\section*{The quadratic action Hamiltonian in semiclassical transition-state theory}

\paragraph{Problem.}
Miller's semiclassical transition-state theory obtains the cumulative reaction probability $N(E)$ from the energy written as a function of good action variables at a saddle point. In second-order vibrational perturbation theory (VPT2) this function is cut off after its quadratic terms. (a) Derive $N(E)$ and mark the step that uses the cut-off. (b) Find the first correction to $N(E)$ when the cut-off is dropped. (c) Derive its coefficients for a symmetric barrier. (d) Carry it over to the thermal rate constant. (e) Apply it to two model barriers for the abstraction $\mathrm{H+CH_4\to H_2+CH_3}$ and check the coefficients. (f) Give its size.

\subsection*{(a) Where the assumption enters}

The total angular momentum is zero. The saddle point has potential energy $V_0$ and $F$ normal modes. The transverse modes $k<F$ have real frequencies $\omega_k$ that obey no resonance relation. Mode $F$ is the reaction coordinate, with $\omega_F=i\Omega$ and $\Omega>0$. Write $\nu_k=n_k+\tfrac12$, and let the channel label $n$ stand for the set of transverse quantum numbers. There are three premises.
\begin{enumerate}
\item The energy is given by the quantum normal form at the saddle, a power series in the good actions $\hbar\nu_k$ and in $\hbar^2$.
\item The reactive action is continued to $\nu_F=i\theta/\pi\equiv is$. The energy is real for real $s$, and a channel is crossed with probability $P=1/(1+e^{2\theta})$.
\item The series is cut off after order $\hbar^2$, each $\nu_k$ being counted as of order one.
\end{enumerate}
Premises 1 and 2 are kept throughout; premise 3 is the one under examination. It gives the VPT2 energy
\begin{equation}
E=V_0+G_0+\sum_{k\le F}\hbar\omega_k\nu_k+\sum_{k\le l\le F}x_{kl}\nu_k\nu_l ,
\label{eq:vpt2}
\end{equation}
where $G_0$ and the $x_{kl}$ are energies of order $\hbar^2$. For $k<F$ put $x_{kF}=-i\bar x_{kF}$ with real $\bar x_{kF}$, and abbreviate $x=x_{FF}$. Let $e_n$ be the sum of the terms in the two sums of \eqref{eq:vpt2} that do not contain $\nu_F$, and define
\begin{equation}
\Delta=V_0+G_0+e_n-E,\qquad \hbar W=\hbar\Omega-\sum_{k<F}\bar x_{kF}\nu_k .
\end{equation}
With $\nu_F=is$ the three kinds of term containing $\nu_F$ become $-\hbar\Omega s$, $\bar x_{kF}\nu_k s$ and $-xs^2$. Hence
\begin{equation}
\Delta=\hbar W s+xs^2 .
\label{eq:quad}
\end{equation}
Take $W>0$ and $(\hbar W)^2+4x\Delta>0$. The root $s_0$ that vanishes with $\Delta$ gives Miller's result,
\begin{equation}
\theta_0=\pi s_0=\frac{\pi\Delta}{\hbar W}\,\frac{2}{1+\sqrt{1+4x\Delta/(\hbar W)^2}},
\qquad N(E)=\sum_n\frac{1}{1+e^{2\theta_0}} .
\label{eq:miller}
\end{equation}
The sum over channels and the form of $P$ come from premises 1 and 2. Premise 3 enters in making \eqref{eq:quad} a quadratic equation, and so fixes the dependence of $\theta_0$ on energy.

\subsection*{(b) The first correction}

By premise 1 the terms of order $\hbar^3$ are of two kinds, products of three actions and $\hbar^2$ times one action:
\begin{equation}
E^{(3)}=\sum_{k\le l\le m}A_{klm}\nu_k\nu_l\nu_m+\sum_k B_k\nu_k .
\end{equation}
Both kinds must be kept, since they are of the same order. At $\nu_F=is$ write $E^{(3)}=-D_n(s)$, a real cubic polynomial in $s$. Equation \eqref{eq:quad} is replaced by
\begin{equation}
\Delta=\hbar Ws+xs^2+D_n(s),\qquad D_n(s)=d_0+d_1s+d_2s^2+ys^3 .
\label{eq:cubic}
\end{equation}
The channel-dependent coefficients $d_0$, $d_1$ and $d_2$ shift $\Delta$, $\hbar W$ and $x$ and could be absorbed in \eqref{eq:miller}. The term $ys^3$ changes the form of the equation.

Let $\delta$ mark the change linear in $D_n$ at fixed $E$. Inserting $s=s_0+\delta s$ in \eqref{eq:cubic} gives $(\hbar W+2xs_0)\,\delta s+D_n(s_0)=0$, so that
\begin{equation}
\delta\theta=-\frac{\pi D_n(s_0)}{R},\qquad R=\hbar W+2xs_0=\sqrt{(\hbar W)^2+4x\Delta}.
\label{eq:dtheta}
\end{equation}
Since $dP/d\theta=-2P(1-P)$, the first correction to the cumulative reaction probability is
\begin{equation}
\delta N(E)=\sum_n\delta P,\qquad \delta P=2\pi P(1-P)\,\frac{D_n(s_0)}{R},
\label{eq:dN}
\end{equation}
with $P$, $s_0$ and $R$ taken from VPT2 in each channel. A negative $D_n$ raises $\theta$ and lowers the transmission. The two linearisations require $|D_n'(s_0)|\ll R$, $|x\,\delta s|\ll R$ and $|\delta\theta|\ll1$.

\subsection*{(c) The coefficients for a symmetric barrier}

From here on the transverse modes are harmonic and uncoupled from the reaction coordinate $q$. Then $W=\Omega$, and $D_n=D$ is the same in all channels. The coordinate $q$ has constant mass $\mu$ and the even potential
\begin{equation}
V(q)=V_0-\tfrac12\mu\Omega^2q^2+c_4q^4+c_6q^6+\dots
\end{equation}
The coefficients of the normal form are rational functions of the frequency. They can therefore be calculated for a well of real frequency $\omega$ and then continued to $\omega=i\Omega$.

In the well, $q=\ell X$ with $X=b+b^\dagger$ and $\ell^2=\hbar/(2\mu\omega)$, where $b$ and $b^\dagger$ are the ladder operators. Because $\ell^2\propto\hbar$, the quartic term contributes at order $\hbar^2$ in first-order perturbation theory and at order $\hbar^3$ in second order. The sextic term contributes at order $\hbar^3$ in first order, and higher powers of $q$ begin at $\hbar^4$. For the oscillator state $|j\rangle$, with $\nu=j+\tfrac12$, the ladder operators give
\begin{equation}
\begin{aligned}
\langle j|X^4|j\rangle&=6\nu^2+\tfrac32, \qquad \langle j|X^6|j\rangle=20\nu^3+25\nu,\\
\langle j+2|X^4|j\rangle&=(4j+6)\sqrt{(j+1)(j+2)},\\
\langle j+4|X^4|j\rangle&=\sqrt{(j+1)(j+2)(j+3)(j+4)} .
\end{aligned}
\end{equation}
The second-order sum runs over $j'=j\pm2$ and $j\pm4$:
\begin{equation}
\begin{aligned}
\sum_{j'\ne j}\frac{|\langle j'|X^4|j\rangle|^2}{j-j'}
&=-\tfrac12\left[(4j+6)^2(j+1)(j+2)-(4j-2)^2j(j-1)\right]\\
&\quad-\tfrac14\left[(j+1)(j+2)(j+3)(j+4)-j(j-1)(j-2)(j-3)\right]\\
&=-(68\nu^3+67\nu).
\end{aligned}
\end{equation}
The energy of order $\hbar^2$ is thus $c_4\ell^4(6\nu^2+\tfrac32)$, and that of order $\hbar^3$ is
\begin{equation}
E^{(3)}=c_6\ell^6(20\nu^3+25\nu)-\frac{c_4^2\ell^8}{\hbar\omega}(68\nu^3+67\nu).
\end{equation}
Now set $\omega=i\Omega$, $\nu=is$ and $L^2=\hbar/(2\mu\Omega)$. Then $\ell^4=-L^4$, $\ell^6=iL^6$ and $\ell^8/\omega=-iL^8/\Omega$. The VPT2 constants are $x=-6c_4L^4$ and $G_0=x/4$, and the correction is
\begin{equation}
\begin{gathered}
D(s)=ys^3+zs,\\
y=-20c_6L^6-\frac{68c_4^2L^8}{\hbar\Omega},\qquad z=25c_6L^6+\frac{67c_4^2L^8}{\hbar\Omega}.
\end{gathered}
\label{eq:yz}
\end{equation}
The sextic constant $c_6$ appears in $y$ and $z$ but in neither $x$ nor $G_0$. The VPT2 constants therefore do not determine their own first correction.

\subsection*{(d) The thermal rate constant}

Let $V\to0$ far from the barrier, and let $\varepsilon=E-e_n$ be the energy in the reaction coordinate; a channel is closed for $\varepsilon<0$. Write $\beta=1/(k_BT)$, let $Q_r$ be the reactant partition function per unit volume, and put $Q^\ddagger=\sum_ne^{-\beta e_n}$. The sum over channels factors out of the Boltzmann integral:
\begin{equation}
\begin{gathered}
k(T)=\frac{1}{2\pi\hbar Q_r}\int N(E)\,e^{-\beta E}\,dE=\kappa\,\frac{Q^\ddagger e^{-\beta V_0}}{2\pi\hbar\beta Q_r},\\
\kappa=\beta\int_0^\infty P\,e^{\beta(V_0-\varepsilon)}\,d\varepsilon .
\end{gathered}
\label{eq:kappa}
\end{equation}
The partition functions do not depend on $D$, so $\delta k/k=\delta\kappa/\kappa$. Insert $\delta P$ from \eqref{eq:dN} and change the variable from $\varepsilon$ to the VPT2 value of $s$. By \eqref{eq:quad}, $V_0-\varepsilon=\hbar\Omega s+xs^2-G_0$ and $d\varepsilon=-R\,ds$, so the factor $1/R$ cancels. With $2\pi P(1-P)=(\pi/2)\,\mathrm{sech}^2\pi s$,
\begin{equation}
\begin{gathered}
\frac{\delta k}{k}=\beta\,(yM_3+zM_1),\\
M_p=\frac{\pi e^{-\beta G_0}}{2\kappa}\int_{-\infty}^{s_m}s^p\,\mathrm{sech}^2(\pi s)\,e^{\beta(\hbar\Omega s+xs^2)}\,ds .
\end{gathered}
\label{eq:dk}
\end{equation}
Here $\kappa$ is the VPT2 value and $s_m$ is the value of $s_0$ at $\varepsilon=0$.

\subsection*{(e) Two model barriers for $\mathrm{H+CH_4}$}

Six atoms at a non-linear saddle point have $F=12$. The 11 transverse modes are treated as in (c), so their frequencies drop out of $\delta k/k$. For the reaction coordinate assume a height $V_0/hc=5000\ \mathrm{cm^{-1}}$ (that is, $0.620$ eV) and a barrier frequency $\hbar\Omega/hc=1500\ \mathrm{cm^{-1}}$. Assume also one of two symmetric shapes, the Eckart barrier $V_0\,\mathrm{sech}^2u$ or the Gaussian barrier $V_0e^{-u^2}$, with $u=q/a$. All numbers below belong to these models.

Both shapes expand as $V_0(1-u^2+f_4u^4-f_6u^6+\dots)$, so the width $a$ follows from $\mu\Omega^2a^2=2V_0$. The mass drops out, leaving the expansion parameter
\begin{equation}
\eta=\frac{L^2}{a^2}=\frac{\hbar\Omega}{4V_0}=0.0750.
\end{equation}
With $c_4L^4=f_4\eta\hbar\Omega/4$ and $c_6L^6=-f_6\eta^2\hbar\Omega/4$, the results of (c) become
\begin{equation}
\begin{gathered}
x=-\tfrac32f_4\,\eta\hbar\Omega,\\
y=\left(5f_6-\tfrac{17}{4}f_4^2\right)\eta^2\hbar\Omega,\qquad
z=\left(\tfrac{67}{16}f_4^2-\tfrac{25}{4}f_6\right)\eta^2\hbar\Omega .
\end{gathered}
\end{equation}
\begin{center}
\begin{tabular}{lcc}
\hline
 & Eckart & Gaussian\\
\hline
$f_4$ & $2/3$ & $1/2$\\
$f_6$ & $17/45$ & $1/6$\\
$x/(\eta\hbar\Omega)$ & $-1$ & $-3/4$\\
$y/(\eta^2\hbar\Omega)$ & $0$ & $-11/48$\\
$z/(\eta^2\hbar\Omega)$ & $-1/2$ & $1/192$\\
$x/hc$ in $\mathrm{cm^{-1}}$ & $-112.5$ & $-84.4$\\
$y/hc$ in $\mathrm{cm^{-1}}$ & $0$ & $-1.93$\\
$z/hc$ in $\mathrm{cm^{-1}}$ & $-4.22$ & $0.044$\\
\hline
\end{tabular}
\end{center}
At $\varepsilon=0$ one finds $R^2=x^2$ for the Eckart barrier and $R^2=(\hbar\Omega)^2/4+x^2$ for the Gaussian. Since $x<0$, $R^2$ grows with $\varepsilon$, and the root \eqref{eq:miller} is real in every open channel.

\paragraph{Check on the Eckart barrier.}
For $\eta<1$, Eckart's solution of the Schr\"odinger equation gives
\begin{equation}
P_{\mathrm{q}}=\frac{\sinh^2\pi\gamma}{\sinh^2\pi\gamma+\cosh^2\pi\gamma_0},\qquad
\gamma=\sqrt{\frac{\varepsilon}{\eta\hbar\Omega}},\qquad \gamma_0=\frac{\sqrt{1-\eta^2}}{2\eta}.
\label{eq:eckart}
\end{equation}
When $e^{-2\pi\gamma}$ and $e^{-2\pi\gamma_0}$ are dropped against 1, this has the form of premise 2 with $s=\gamma_0-\gamma$. Then $\varepsilon=\eta\hbar\Omega(\gamma_0-s)^2$, and since $\eta\hbar\Omega\gamma_0^2=V_0+G_0$,
\begin{equation}
\Delta=\hbar\Omega\sqrt{1-\eta^2}\;s-\eta\hbar\Omega\,s^2 .
\end{equation}
There is no cubic term, and expanding the square root gives $z=-\eta^2\hbar\Omega/2$. Both agree with the table.

\paragraph{Check on the Gaussian barrier.}
As $\hbar\to0$ at fixed $\Delta$ and $\hbar s$, the terms $G_0$ and $zs$ vanish while $ys^3$ stays finite. In this limit $\theta$ is the barrier integral between the turning points,
\begin{equation}
\theta_{\mathrm{cl}}=\frac1\hbar\int\sqrt{2\mu(V-V_0+\Delta)}\,dq
=\frac{1}{2\eta}\int_{-u_0}^{u_0}\sqrt{e^{-u^2}-e^{-u_0^2}}\,du ,
\end{equation}
where $e^{-u_0^2}=1-\Delta/V_0$. By \eqref{eq:dtheta} the cubic term predicts $\theta_{\mathrm{cl}}-\theta_0=-\pi ys_0^3/R$. Numerical integration gives $1.005$ times this prediction at $\Delta=V_0/50$, which confirms $y$. At $\Delta=V_0/2$ the factor is $1.19$, so there the higher orders in the action add $19$\% to the cubic correction.

\subsection*{(f) Size of the correction}

At fixed energy, take a channel with $\Delta=V_0/2$. For the Eckart barrier, \eqref{eq:miller}, \eqref{eq:dtheta} and \eqref{eq:dN} give $\theta_0=6.13$, $\delta\theta=0.024$ and $\delta P/P=-4.9$\%. For the Gaussian they give $\theta_0=5.85$, $\delta\theta=0.033$ and $\delta P/P=-6.6$\%.

The first correction \eqref{eq:dN} grows as the energy falls below the barrier top, as the plot of $\delta P/P$ against $\Delta/V_0$ shows for both barriers at $\eta=0.0750$. The Eckart correction, for which $D$ is linear in $s$, stays close to the exact change $P_{\mathrm{q}}/P-1$ given by \eqref{eq:eckart}. The Gaussian correction, which contains $s^3$, is the smaller in magnitude near the top but overtakes the Eckart one a little before $\Delta=V_0/2$.

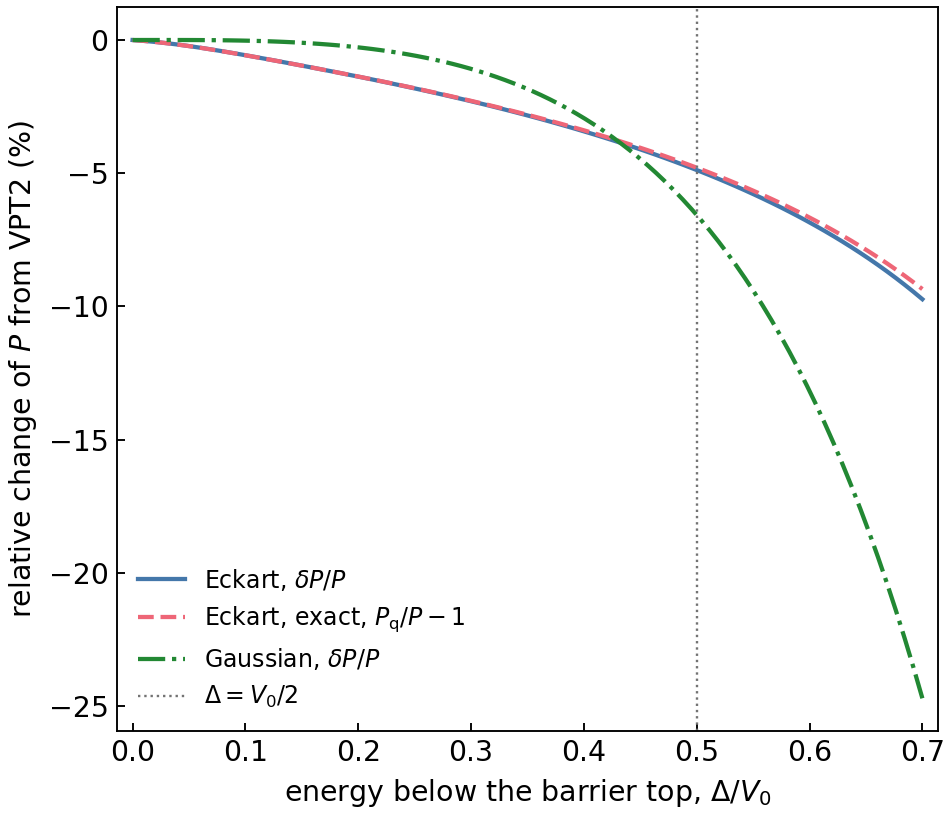

The thermal values follow by quadrature of \eqref{eq:kappa} and \eqref{eq:dk}. In the next table $\kappa$ is the VPT2 factor, $\delta k/k$ is the term linear in $D$, and $\kappa_{\mathrm{q}}$ is \eqref{eq:kappa} evaluated with the quantum probability \eqref{eq:eckart}.
\begin{center}
\begin{tabular}{cccccc}
\hline
 & \multicolumn{3}{c}{Eckart} & \multicolumn{2}{c}{Gaussian}\\
$T$ (K) & $\kappa$ & $\delta k/k$ (\%) & $\kappa_{\mathrm{q}}/\kappa-1$ (\%) & $\kappa$ & $\delta k/k$ (\%)\\
\hline
250 & $132$ & $-4.57$ & $-4.45$ & $300$ & $-21.6$\\
300 & $19.2$ & $-2.49$ & $-2.45$ & $25.9$ & $-6.39$\\
500 & $2.41$ & $-0.54$ & $-0.54$ & $2.44$ & $-0.26$\\
1000 & $1.25$ & $-0.11$ & $-0.11$ & $1.24$ & $-0.02$\\
\hline
\end{tabular}
\end{center}
For the Eckart barrier the first correction reproduces the difference between the quantum and VPT2 rate constants to within a twentieth of that difference at each temperature.

The growth on cooling follows from the weight in $M_p$. For $s\gg1$ it is proportional to $\exp[(\beta\hbar\Omega-2\pi)s+\beta xs^2]$, whose maximum lies at
\begin{equation}
s^*=\frac{\hbar\Omega-2\pi k_BT}{2|x|}.
\end{equation}
This is positive below $T_c=\hbar\Omega/(2\pi k_B)=343$ K and increases as $T$ falls. At 250 K it is $1.81$ for the Eckart barrier and $2.42$ for the Gaussian. The Eckart correction is linear in $s$, whereas the Gaussian one contains $s^3$. Accordingly the Gaussian correction is the smaller of the two in magnitude at 1000 K and the larger at 300 K and 250 K.

The first correction lowers the rate constant of both models at all four temperatures. It is below 1\% at 500 K and 1000 K. At 300 K it amounts to $2.5$\% for the Eckart barrier and $6.4$\% for the Gaussian barrier of the same height and frequency.